## Response of trap occupation and escape rate

One carrier hops along a chain of four traps, a model of amorphous silicon with assumed depths $E_1,\dots,E_4$ of 0.20, 0.30, 0.25 and 0.35 eV. It jumps from trap $j$ to each neighbour at the rate $\gamma_j=1/\tau_j=\nu e^{-E_j/k_BT}$, and from trap 1 into an absorbing contact at the rate $\kappa\gamma_1$. Assume $\nu$ = 10¹² s⁻¹ and $\kappa$ = 1, at $T$ = 300 K. With $\Gamma=\mathrm{diag}(\gamma_j)$, the occupation probabilities obey

$$\dot p=-Mp,\qquad M=L\Gamma,\qquad L=\begin{pmatrix}1+\kappa&-1&0&0\\-1&2&-1&0\\0&-1&2&-1\\0&0&-1&1\end{pmatrix}.$$

**Question.** How do the stationary state of the closed chain ($\kappa=0$) and the long-time escape rate of the open chain respond when (a) trap 4 or (b) trap 2 is deepened by $\Delta$ = 25 meV, (c) $T$ rises to 330 K, (d) $\nu$ doubles, or (e) $\kappa$ doubles?

### Reasoning

By the Perron–Frobenius theorem, an irreducible non-negative matrix $A$ has a simple eigenvalue equal to its spectral radius $\rho$, with a positive eigenvector. For any positive vector $x$, the Collatz–Wielandt bounds are

$$\min_i\frac{(Ax)_i}{x_i}\le\rho\le\max_i\frac{(Ax)_i}{x_i}.$$

The chain is connected, so $A=s\mathbb 1-M$ qualifies for $s>\max_jM_{jj}$. Moreover, $M$ is similar to the symmetric matrix $H=\Gamma^{1/2}L\Gamma^{1/2}$. Its lowest eigenvalue $\lambda=s-\rho$ is therefore simple, with eigenvector $u>0$, and $H$ has a unique nodeless normalised ground state $\psi\propto\Gamma^{1/2}u$. At long times $p\propto e^{-\lambda t}u$.

**Closed chain.** The choice $x_j=\tau_j$ gives $Mx=0$, so the bounds coincide and $\lambda=0$. The unique stationary state is $\pi_j=\tau_j/\sum_k\tau_k$. Deepening a trap raises its share and lowers all others, while $\nu$ cancels. Heating depletes the deepest trap, because $\partial\ln\pi_4/\partial(1/k_BT)=E_4-\sum_j\pi_jE_j>0$.

**Open chain.** The inverse $B=M^{-1}$ has the positive entries

$$B_{ij}=\tau_i\left[\kappa^{-1}+\min(i,j)-1\right].$$

Since $Bu=u/\lambda$, its spectral radius is $1/\lambda$. Let a change multiply these entries by factors $f_{ij}$, and denote new values by primes. Using the old $u$ as trial vector for $B'$ gives

$$\frac1{\max f_{ij}}\le\frac{\lambda'}{\lambda}\le\frac1{\min f_{ij}}.$$

Deepening a trap multiplies one row by $e^{\Delta/k_BT}$, which limits the slowing to that factor. Heating shrinks every row, so escape accelerates. Doubling $\nu$ halves $B$ and doubles $\lambda$. Doubling $\kappa$ gives factors between 1/2 and 7/8, so $\lambda$ grows by at least 8/7.

To estimate the size within these bounds, put $\epsilon=\mathrm{diag}(\delta\ln\gamma_j)$. Then $\delta H=(\epsilon H+H\epsilon)/2$, plus $\gamma_1\delta\kappa$ in the first diagonal entry, and first-order perturbation theory gives

$$\delta\ln\lambda=\sum_j\psi_j^2\,\delta\ln\gamma_j+\eta\,\delta\ln\kappa,\qquad \eta=\frac{\kappa\gamma_1\psi_1^2}{\lambda}.$$

Because $\psi$ has no node, deepening any trap strictly lowers $\lambda$. Holding the coefficients fixed yields the estimate $\lambda'/\lambda\approx(\kappa'/\kappa)^\eta\prod_j(\gamma_j'/\gamma_j)^{\psi_j^2}$.

### Calculation

Initially the closed chain has $\pi_4$ = 0.856. For the open chain, diagonalising $H$ gives $\lambda$ = 3.14 × 10⁵ s⁻¹, $\eta$ = 0.270 and weights $\psi_j^2$ of 1.94 × 10⁻⁴, 0.0372, 0.0115 and 0.951. The last column below comes from diagonalising each changed matrix.

| Change | $\pi_4'$ (closed) | Bounds on $\lambda'/\lambda$ | Estimate | $\lambda'/\lambda$ |
|---|---|---|---|---|
| (a) trap 4 deeper | 0.940 | 0.380 to 1 | 0.399 | 0.392 |
| (b) trap 2 deeper | 0.712 | 0.380 to 1 | 0.965 | 0.940 |
| (c) heating | 0.828 | 2.02 to 3.42 | 3.39 | 3.38 |
| (d) $\nu$ doubled | 0.856 | 2 to 2 | 2 | 2 |
| (e) $\kappa$ doubled | – | 1.14 to 2 | 1.21 | 1.16 |

Changes (a) and (b) share the same bounds, yet they lower the escape rate by 61% and 6.0% respectively. The larger response belongs to trap 4, which carries most of the ground-state weight.

The ratio $\lambda'/\lambda$ is plotted against the deepening $\Delta$ of trap 4 or trap 2, at $T$ = 300 K and $\kappa$ = 1, together with the two estimates and the lower bound $e^{-\Delta/k_BT}$. For trap 4 the exact result stays close to both its estimate and the bound. For trap 2 it changes little at first, but beyond $\Delta=E_4-E_2$ = 50 meV, where this trap becomes the deepest, it falls far below the fixed-weight estimate and turns nearly parallel to the bound.

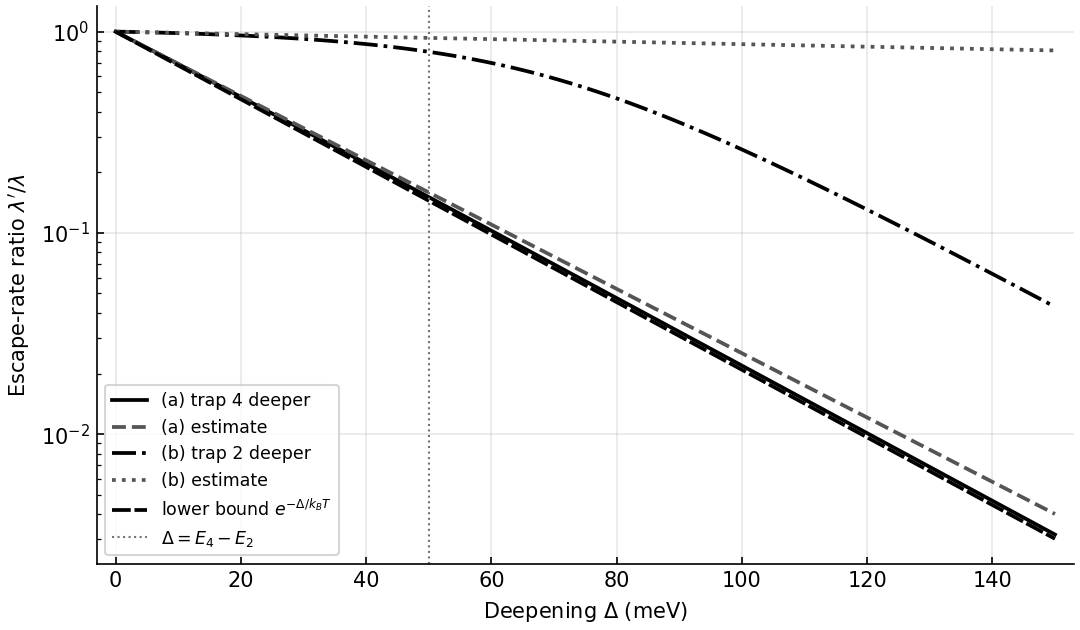

